# Hashin–Shtrikman bounds contradict each other for quartz in a metal: which line is wrong?

## Question

I want bounds on the bulk modulus $K$ and shear modulus $G$ of a composite film made of quartz grains and a wiring metal. Both phases are linear elastic, isotropic and perfectly bonded, and the mixture is statistically isotropic. The metal is a model phase with assumed moduli $K_m=$ 75 GPa and $G_m=$ 26 GPa, and its volume fraction is 0.5.

For quartz I use compiled stiffnesses (Xie 2023, 298 K): $C_{11}=$ 86.79, $C_{33}=$ 105.49, $C_{12}=$ 6.986, $C_{13}=$ 11.75 and $C_{44}=$ 58.32, all in GPa. My model assigns the quartz phase their Voigt averages,

$$K_q=\frac{2C_{11}+C_{33}+2C_{12}+4C_{13}}{9},\qquad G_q=\frac{7C_{11}+2C_{33}-5C_{12}-4C_{13}+12C_{44}}{30},$$

which gives $K_q=$ 37.78 GPa and $G_q=$ 47.88 GPa.

**The following attempt is wrong, and I am looking for the faulty line.**

1. Quartz has the smaller bulk modulus, so it is the softer phase. Call it phase 1 and the metal phase 2.
2. The formulas with phase 1 as reference are then lower bounds:

$$K_{\rm low}=K_1+\frac{f_2}{\dfrac{1}{K_2-K_1}+\dfrac{3f_1}{3K_1+4G_1}},$$

$$G_{\rm low}=G_1+\frac{f_2}{\dfrac{1}{G_2-G_1}+\dfrac{6f_1(K_1+2G_1)}{5G_1(3K_1+4G_1)}}.$$

3. Exchanging the labels gives the upper bounds.

My answer is therefore $K\ge$ 53.51 GPa and $G\ge$ 35.45 GPa, with $K\le$ 52.59 GPa and $G\le$ 35.16 GPa.

## Answer

### The symptom

Each of your lower bounds lies above its upper bound. No modulus satisfies both inequalities, so at least one inequality in each pair is false.

### The faulty line

It is line 1. Quartz is softer in bulk but stiffer in shear:

$$(K_q-K_m)(G_q-G_m)<0.$$

The reference-phase formulas are a lower and an upper bound when one phase is softer in *both* moduli. Here neither phase is. Sorting each pair of numbers by size is no sufficient repair, as the derivation shows.

### The mended derivation

**Variational inequality.** Take a large periodic cell with mean strain $E$, and let $\langle\cdot\rangle$ denote the cell average. The effective stiffness obeys

$$E:C_{\rm eff}:E=\min_\varepsilon\langle\varepsilon:C:\varepsilon\rangle,$$

where $\varepsilon$ runs over compatible strains with mean $E$. Introduce a uniform isotropic comparison medium $C_0$ with positive moduli $K_0,G_0$, and write $\delta C=C-C_0$. If $\delta C$ is positive definite in both phases, then for any polarisation field $\tau$

$$\varepsilon:\delta C:\varepsilon\;\ge\;2\tau:\varepsilon-\tau:\delta C^{-1}:\tau ,$$

because the right side is the tangent to a convex quadratic form. If $\delta C$ is negative definite in both phases, the form is concave and the sign is $\le$. If $\delta C$ is indefinite, neither sign follows. This is the condition that line 1 ignores.

**Minimising over the strain.** Let $\tau$ take the constant values $\tau_1,\tau_2$ in the phases. A strain wave along the unit vector $n$ has amplitude ${\rm sym}(a\otimes n)$ and energy form $a\cdot A\cdot a$, where

$$A=G_0\,\mathbb 1+\left(K_0+\tfrac13G_0\right)n\otimes n .$$

Minimising over $a$ subtracts

$$(\tau n)\cdot A^{-1}\cdot(\tau n)=\frac{|\tau n|^2}{G_0}+\left(\frac{1}{K_0+\frac43G_0}-\frac1{G_0}\right)(n\cdot\tau n)^2 .$$

The mean square fluctuation of the phase indicator is $f_1f_2$, and its spectrum is isotropic by assumption. The total subtraction is therefore $f_1f_2$ times the average of this expression over directions $n$, with $\tau=\tau_1-\tau_2$. The average is

- $p^2/(K_0+\frac43G_0)$ for $\tau=p\,\mathbb 1$;
- $\dfrac{3(K_0+2G_0)}{5G_0(3K_0+4G_0)}\,s:s$ for a traceless $\tau=s$.

**One formula for both moduli.** For bulk loading take $E=\mathbb 1/3$ and $\tau_r=p_r\mathbb 1$. For shear take a traceless $E$ with $E:E=1$ and $\tau_r=2p_rE$, and divide the inequality by 2. With $X$ standing for $K$ or $G$, both cases read

$$X_{\rm eff}\;\gtrless\;X_0+2\langle p\rangle-\left\langle\frac{p^2}{X-X_0}\right\rangle-\frac{f_1f_2(p_1-p_2)^2}{X_0+y},$$

with $\ge$ for positive and $\le$ for negative $\delta C$. The quantity $y$ is

$$y_K=\tfrac43G_0,\qquad y_G=\zeta(K_0,G_0)=\frac{G_0(9K_0+8G_0)}{6(K_0+2G_0)} .$$

Every choice of $p_1,p_2$ gives a valid bound, so the stationary one does too. Stationarity requires

$$\frac{p_r}{X_r-X_0}+\frac{p_r-\langle p\rangle}{X_0+y}=1,$$

and the right side of the inequality then equals $X_0+\langle p\rangle$. Solving for $p_r$ and averaging gives

$$X_0+\langle p\rangle=\Lambda_X(y)=\left[\frac{f_1}{X_1+y}+\frac{f_2}{X_2+y}\right]^{-1}-y .$$

**Choosing the comparison medium.** The derivative

$$\frac{d\Lambda_X}{dy}=\frac{f_1f_2(X_1-X_2)^2}{(f_2X_1+f_1X_2+y)^2}$$

is positive for $X_1\neq X_2$ and $0<f_1<1$, and $\zeta$ increases with both of its arguments:

$$\frac{\partial\zeta}{\partial K_0}=\frac{5G_0^2}{3(K_0+2G_0)^2},\qquad \frac{\partial\zeta}{\partial G_0}=\frac{9K_0^2+16K_0G_0+16G_0^2}{6(K_0+2G_0)^2}.$$

The best lower bound therefore has $K_0$ and $G_0$ as large as positive $\delta C$ permits. Approaching that limit from below gives $K_0\to K_{\min}$ and $G_0\to G_{\min}$, *each minimum taken separately*. The upper bound follows in the same way from the two maxima:

$$\boxed{\;\Lambda_K\!\left(\tfrac43G_{\min}\right)\le K\le\Lambda_K\!\left(\tfrac43G_{\max}\right),\qquad \Lambda_G\big(\zeta(K_{\min},G_{\min})\big)\le G\le\Lambda_G\big(\zeta(K_{\max},G_{\max})\big)\;}$$

This is the Walpole extension. If phase 1 is softer in both moduli, the lower bounds reduce to your two formulas.

In your mixture the softest comparison medium combines the bulk modulus of quartz with the shear modulus of the metal. The stiffest combines the other two moduli. Neither medium is one of the phases.

### The size of the error

All entries are in GPa and belong to the model, since they rest on the assumed metal moduli and on the Voigt averages for quartz.

| | Claimed lower | Claimed upper | Correct lower | Correct upper |
|---|---|---|---|---|
| $K$ | 53.51 | 52.59 | 52.59 | 53.51 |
| $G$ | 35.45 | 35.16 | 35.05 | 35.55 |

**Bulk modulus.** Your two values are the correct bounds with their roles exchanged, because $\Lambda_K$ depends on the comparison medium through $G_0$ alone. The claimed floor is too high by 0.923 GPa, or 1.8 % of the correct one.

**Shear modulus.** The claimed floor is too high by 0.395 GPa, or 1.1 % of the correct one. Exchanging the roles here leaves an interval of width 0.291 GPa, while the derived interval has width 0.503 GPa. The sorted interval is thus 0.58 times as wide as the one the inequality supports. It looks consistent, but its end points come from indefinite $\delta C$, so this derivation does not establish them as bounds.

Does the shear error depend on how much metal the film contains? The plot shows the claimed bounds and the correct upper bound, each measured from the correct lower bound, against the metal volume fraction, with $K_m=$ 75 GPa, $G_m=$ 26 GPa and the quartz moduli held fixed. Throughout the plotted range the claimed lower bound lies above the claimed upper one, and both lie strictly inside the correct interval, which is widest at intermediate fractions.

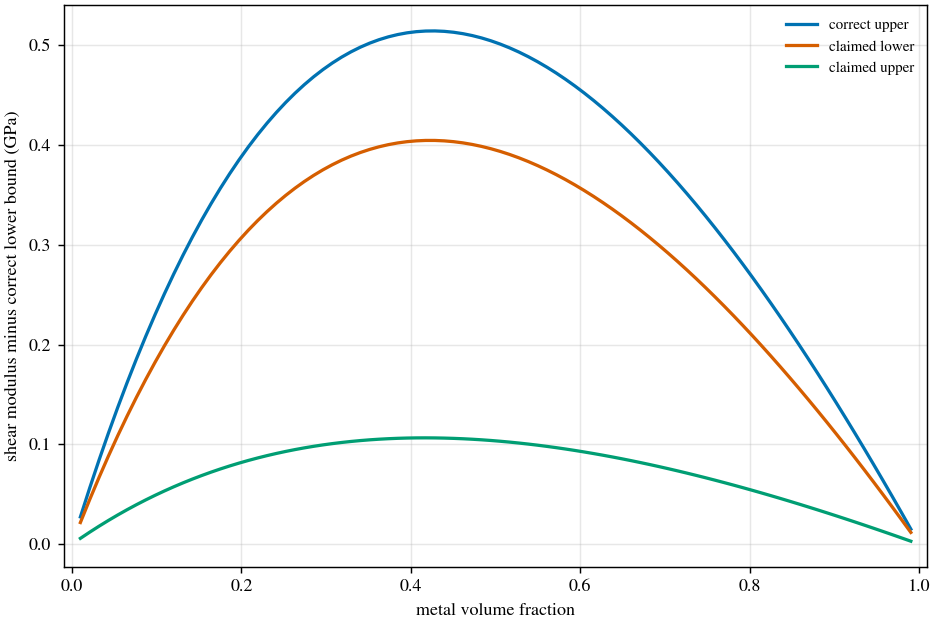

The corrected answer is $K$ between 52.59 and 53.51 GPa, and $G$ between 35.05 and 35.55 GPa.